\section*{In-plane lattice constant of a free-standing nitride superlattice}

\textbf{Problem.} An InGaN/GaN multiple quantum well is lifted off its substrate. Find its in-plane lattice constant and the dimensionless groups that control it. Derive the limits with their leading corrections, locate the crossovers, and evaluate the results for a model stack.

\subsection*{1. Premises and biaxial modulus}

Layer $i$ is a $c$-plane wurtzite layer of thickness $t_i$ and relaxed lattice constant $a_i$. The interfaces are coherent, so all layers share one in-plane lattice constant $a$. The film is unloaded and much wider than it is thick, and we consider its interior, where each layer is uniformly strained. The layer sequence reads the same from either face, so the stresses exert no moment about the midplane, and the film is taken as flat. Elasticity is linear. Surface stress, piezoelectric back-action and the change of thickness with strain are left out. With tension counted positive, the in-plane strain is
\begin{equation}
\varepsilon_i=\frac{a-a_i}{a_i},\qquad |\varepsilon_i|\ll 1 .
\end{equation}
The free faces require $\sigma_{zz}=2C_{13}\varepsilon+C_{33}\varepsilon_{zz}=0$ in each layer. Inserting $\varepsilon_{zz}=-2C_{13}\varepsilon/C_{33}$ into the in-plane stress $\sigma=(C_{11}+C_{12})\varepsilon+C_{13}\varepsilon_{zz}$ gives
\begin{equation}
\sigma_i=M_i\varepsilon_i,\qquad M=C_{11}+C_{12}-\frac{2C_{13}^2}{C_{33}} .
\label{eq:M}
\end{equation}
The two in-plane directions together store the energy density $M_i\varepsilon_i^2$.

\subsection*{2. Equilibrium}

The force per unit length across a section through the film vanishes, $\sum_i M_it_i\varepsilon_i=0$. Solving for $a$,
\begin{equation}
\boxed{a=\frac{\sum_i M_it_i}{\sum_i M_it_i/a_i}}
\label{eq:a}
\end{equation}
This is the harmonic mean of the $a_i$ with weights $w_i=M_it_i/\sum_jM_jt_j$.

An energy argument needs a reference area for each layer. Taking that area proportional to $a_i^{2-p}$ and minimising $\sum_i a_i^{2-p}M_it_i\varepsilon_i^2$ gives
\begin{equation}
a^{(p)}=\frac{\sum_i M_it_i\,a_i^{1-p}}{\sum_i M_it_i\,a_i^{-p}} .
\end{equation}
Each layer's own relaxed area corresponds to $p=0$, and $p=1$ reproduces \eqref{eq:a}. A common area corresponds to $p=2$, for which $a^{(2)}=\sum_i(M_it_i/a_i)/\sum_i(M_it_i/a_i^2)$.

To compare them, define $\bar a=\sum_iw_ia_i$, $\delta_i=a_i/\bar a-1$ and $s^2=\sum_iw_i\delta_i^2$. Since $\sum_iw_i\delta_i=0$, we have $\sum_iw_i(1+\delta_i)^q=1+q(q-1)s^2/2+O(\delta^3)$. Using $q=1-p$ and $q=-p$,
\begin{equation}
a^{(p)}=\bar a\left[1-p\,s^2+O(\delta^3)\right].
\label{eq:p}
\end{equation}
The three forms agree to first order in the misfit, and the second-order term depends on the convention. From here on we use \eqref{eq:a}.

\subsection*{3. Dimensional analysis}

Take $N$ periods, each consisting of half a barrier, a well and half a barrier. Subscripts $w$ and $b$ denote well and barrier, and $t_b$ is the full barrier thickness. The number $N$ cancels from \eqref{eq:a}. The six quantities $a_w,a_b,t_w,t_b,M_w,M_b$ involve two dimensions, length and pressure, so they form four groups. Scaling all thicknesses together leaves \eqref{eq:a} unchanged, which removes the group $t_b/a_b$. There remain
\begin{equation}
f=\frac{a_w-a_b}{a_b},\qquad m=\frac{M_w}{M_b},\qquad r=\frac{t_w}{t_b} .
\end{equation}
The last two enter through the stiffness ratio $K=mr$. With $x=K/(1+f)$, equation \eqref{eq:a} becomes
\begin{equation}
a=a_b(1+\varepsilon_b),\qquad
\varepsilon_b=\frac{fx}{1+x},\qquad
\varepsilon_w=\frac{\varepsilon_0}{1+x},
\label{eq:eps}
\end{equation}
where $\varepsilon_0=-f/(1+f)$ is the well strain on a substrate that holds $a=a_b$. Lift-off from such a substrate removes the fraction $x/(1+x)$ of the well strain.

\subsection*{4. Limits in the stiffness ratio}

For thin or soft wells, $x\ll1$, the geometric series gives
\begin{equation}
\varepsilon_b=fx\,[1-x+O(x^2)],\qquad
\varepsilon_w=\varepsilon_0\,[1-x+O(x^2)] .
\label{eq:small}
\end{equation}
The barriers act as a substrate and $a\to a_b$. For thick or stiff wells, $x\gg1$,
\begin{equation}
\varepsilon_b=f\left[1-\frac1x+O(x^{-2})\right],\qquad
\varepsilon_w=\frac{\varepsilon_0}{x}\left[1-\frac1x+O(x^{-2})\right],
\label{eq:large}
\end{equation}
and $a\to a_w$. Because $(1-x)(1+x)=1-x^2$, the two-term forms in \eqref{eq:small} have a relative error of magnitude $x^2$. Those in \eqref{eq:large} likewise have $x^{-2}$.

The crossover is at $x=1$, where $a$ lies midway between $a_b$ and $a_w$. The corresponding barrier thickness is
\begin{equation}
t_b^*=\frac{m\,t_w}{1+f} .
\end{equation}
Force balance gives $\varepsilon_b/\varepsilon_w=-K$ and $\sigma_b/\sigma_w=-r$. The strains therefore have equal magnitude at $K=1$, and the stresses at $r=1$, whatever the moduli.

\subsection*{5. Limits in the misfit}

At fixed $K$, equation \eqref{eq:eps} reads $\varepsilon_b=fK/(1+K+f)$. For $|f|\ll1$,
\begin{equation}
\varepsilon_b=\frac{fK}{1+K}\left[1-\frac{f}{1+K}+O(f^2)\right],\qquad
\varepsilon_w=-\frac{\varepsilon_b}{K} .
\end{equation}
To first order $\varepsilon_b-\varepsilon_w=f$, so lift-off redistributes the misfit and preserves the strain step at each interface. A large misfit lies outside the premises: the identity $(1+\varepsilon_b)/(1+\varepsilon_w)=1+f$ shows that two small strains require a small $f$.

\subsection*{6. Limits in the modulus ratio}

Let $\langle\cdot\rangle$ denote the thickness-weighted average, and put $a_t=\langle a_i\rangle$. For any number of layers $\bar a=\langle M_ia_i\rangle/\langle M_i\rangle$, so
\begin{equation}
\bar a-a_t=\frac{\langle M_ia_i\rangle-\langle M_i\rangle\langle a_i\rangle}{\langle M_i\rangle} .
\end{equation}
The numerator is the covariance of modulus and lattice constant. To first order in the misfit, $a$ is thus pulled from the thickness average towards the stiffer layers.

For wells and barriers $a_t=a_b[1+fr/(1+r)]$, and \eqref{eq:eps} gives
\begin{equation}
\Delta=\frac{a-a_t}{a_b}=\frac{fr\,(m-1-f)}{(1+r)(1+f+mr)} .
\label{eq:pull}
\end{equation}
The modulus contrast controls the sign when $|m-1|\gg|f|$. The crossover is at $|m-1|\sim|f|$. There $\Delta$ is of order $f^2$, the order at which the conventions in \eqref{eq:p} differ.

The part of \eqref{eq:pull} linear in $f$ is
\begin{equation}
\Delta_1=\frac{fr(m-1)}{(1+r)(1+mr)}=f\left[\frac{mr}{1+mr}-\frac{r}{1+r}\right].
\end{equation}
At fixed $r$ its limits are
\begin{equation}
\frac{\Delta_1}{f}\simeq
\begin{cases}
-\dfrac{r}{1+r}+mr, & m\to0,\\[2ex]
\dfrac{r(m-1)}{(1+r)^2}\left[1-\dfrac{r(m-1)}{1+r}\right], & m\to1,\\[2ex]
\dfrac{1}{1+r}-\dfrac{1}{mr}, & m\to\infty .
\end{cases}
\end{equation}
The pull saturates at both ends, as $a$ reaches the lattice constant of the stiffer layer. At fixed $m\ne1$, $\Delta_1$ vanishes for $r\to0$ and for $r\to\infty$. Its derivative with respect to $r$ is proportional to $1-mr^2$, so its magnitude peaks at
\begin{equation}
r=\frac{1}{\sqrt m},\qquad \Delta_1=f\,\frac{\sqrt m-1}{\sqrt m+1} .
\end{equation}

\subsection*{7. Limits in the cladding thickness}

Suppose that barrier material of total thickness $h$ remains on the film, divided equally between the two faces. Then $Nt_b$ is replaced by $Nt_b+h$, and $x$ by $x/[1+h/(Nt_b)]$. Equation \eqref{eq:eps} gives
\begin{equation}
\varepsilon_b(h)=\frac{\varepsilon_b(0)}{1+h/h^*},\qquad h^*=Nt_b(1+x) .
\label{eq:clad}
\end{equation}
For $h\ll h^*$ the ratio $\varepsilon_b(h)/\varepsilon_b(0)$ is $1-h/h^*$ to first order. For $h\gg h^*$ it is $(h^*/h)(1-h^*/h)$ to second order, and the clamped state $a=a_b$ is approached. At the crossover $h=h^*$ the barrier strain is halved. This thickness grows in proportion to $N$.

\subsection*{8. Numbers}

The stack has $N=10$ periods with $t_w=3$ nm and $t_b=9$ nm. For the GaN barriers we use the compiled values $C_{11}=390$ GPa and $C_{33}=398$ GPa (Oses 2018). We assume $C_{12}=140$ GPa, $C_{13}=100$ GPa and $a_b=0.32$ nm for the barriers, and we assume $f=0.02$ and $m=0.9$ for the InGaN wells. The results are those of this model.

Equation \eqref{eq:M} gives $M_b=480$ GPa, and hence $M_w=432$ GPa. The groups are $r=0.333$, $K=0.300$ and $x=0.294$. The equilibrium lattice constant is
\begin{equation}
a=0.32145\ \mathrm{nm}.
\end{equation}
Lift-off changes the well strain from $-1.96$\% to $-1.52$\%, a relief of $22.7$\%. The barriers acquire a tensile strain of $0.455$\%. The stresses are $\sigma_w=-6.54$ GPa and $\sigma_b=2.18$ GPa.

The crossover thickness is $t_b^*=2.65$ nm, so the stack lies on the barrier-dominated side. The two-term forms \eqref{eq:small} are in error by $8.65$\%. Varying $t_b$ at fixed $t_w$ carries the stack through the crossover:

\begin{center}
\begin{tabular}{cccc}
\hline
$t_b$ (nm) & $x$ & $\varepsilon_b$ (\%) & $\varepsilon_w$ (\%)\\
\hline
$1$ & $2.65$ & $1.45$ & $-0.538$\\
$3$ & $0.882$ & $0.938$ & $-1.04$\\
$9$ & $0.294$ & $0.455$ & $-1.52$\\
$30$ & $0.0882$ & $0.162$ & $-1.80$\\
\hline
\end{tabular}
\end{center}

A nearly constant gap, close to $f$, separates the barrier and well strains when they are plotted against $t_b$ at fixed $t_w=3$ nm, $f=0.02$ and $m=0.9$. Thin barriers are stretched towards $\varepsilon_b=f$ and leave the wells almost relaxed, whereas thick barriers are almost relaxed and hold the wells near $\varepsilon_0$. At the crossover $t_b^*=2.65$ nm, each strain is midway between its two limits.

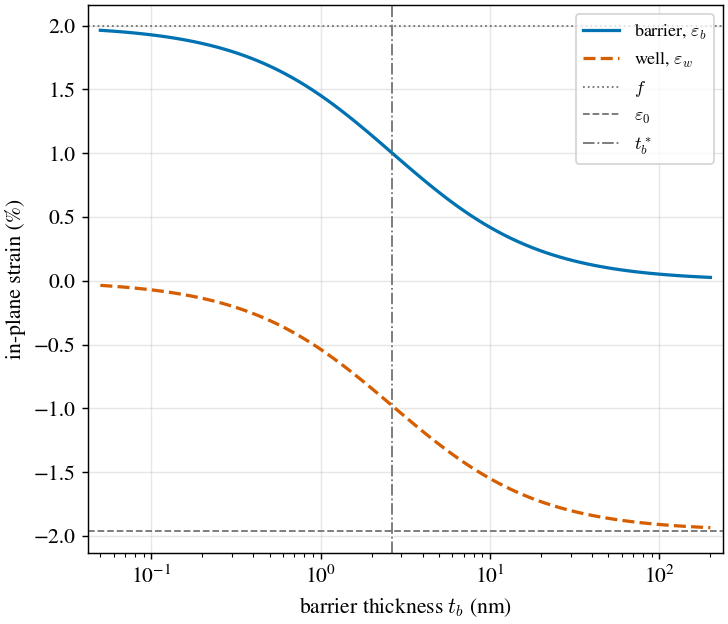

For $t_b=9$ nm the thickness average is $a_t=0.32160$ nm. The pull is $a-a_t=-0.145$ pm, towards the stiffer barriers, and its first-order part is $a_b\Delta_1=-0.123$ pm. The difference between conventions is smaller in magnitude: $a^{(2)}-a=-0.0221$ pm, compared with $-\bar as^2=-0.0226$ pm from \eqref{eq:p}.

The cladding crossover is $h^*=116$ nm. With $h=1000$ nm of GaN left on the film, equation \eqref{eq:clad} reduces the barrier strain to $0.0474$\% and the relief of the well strain to $2.37$\%.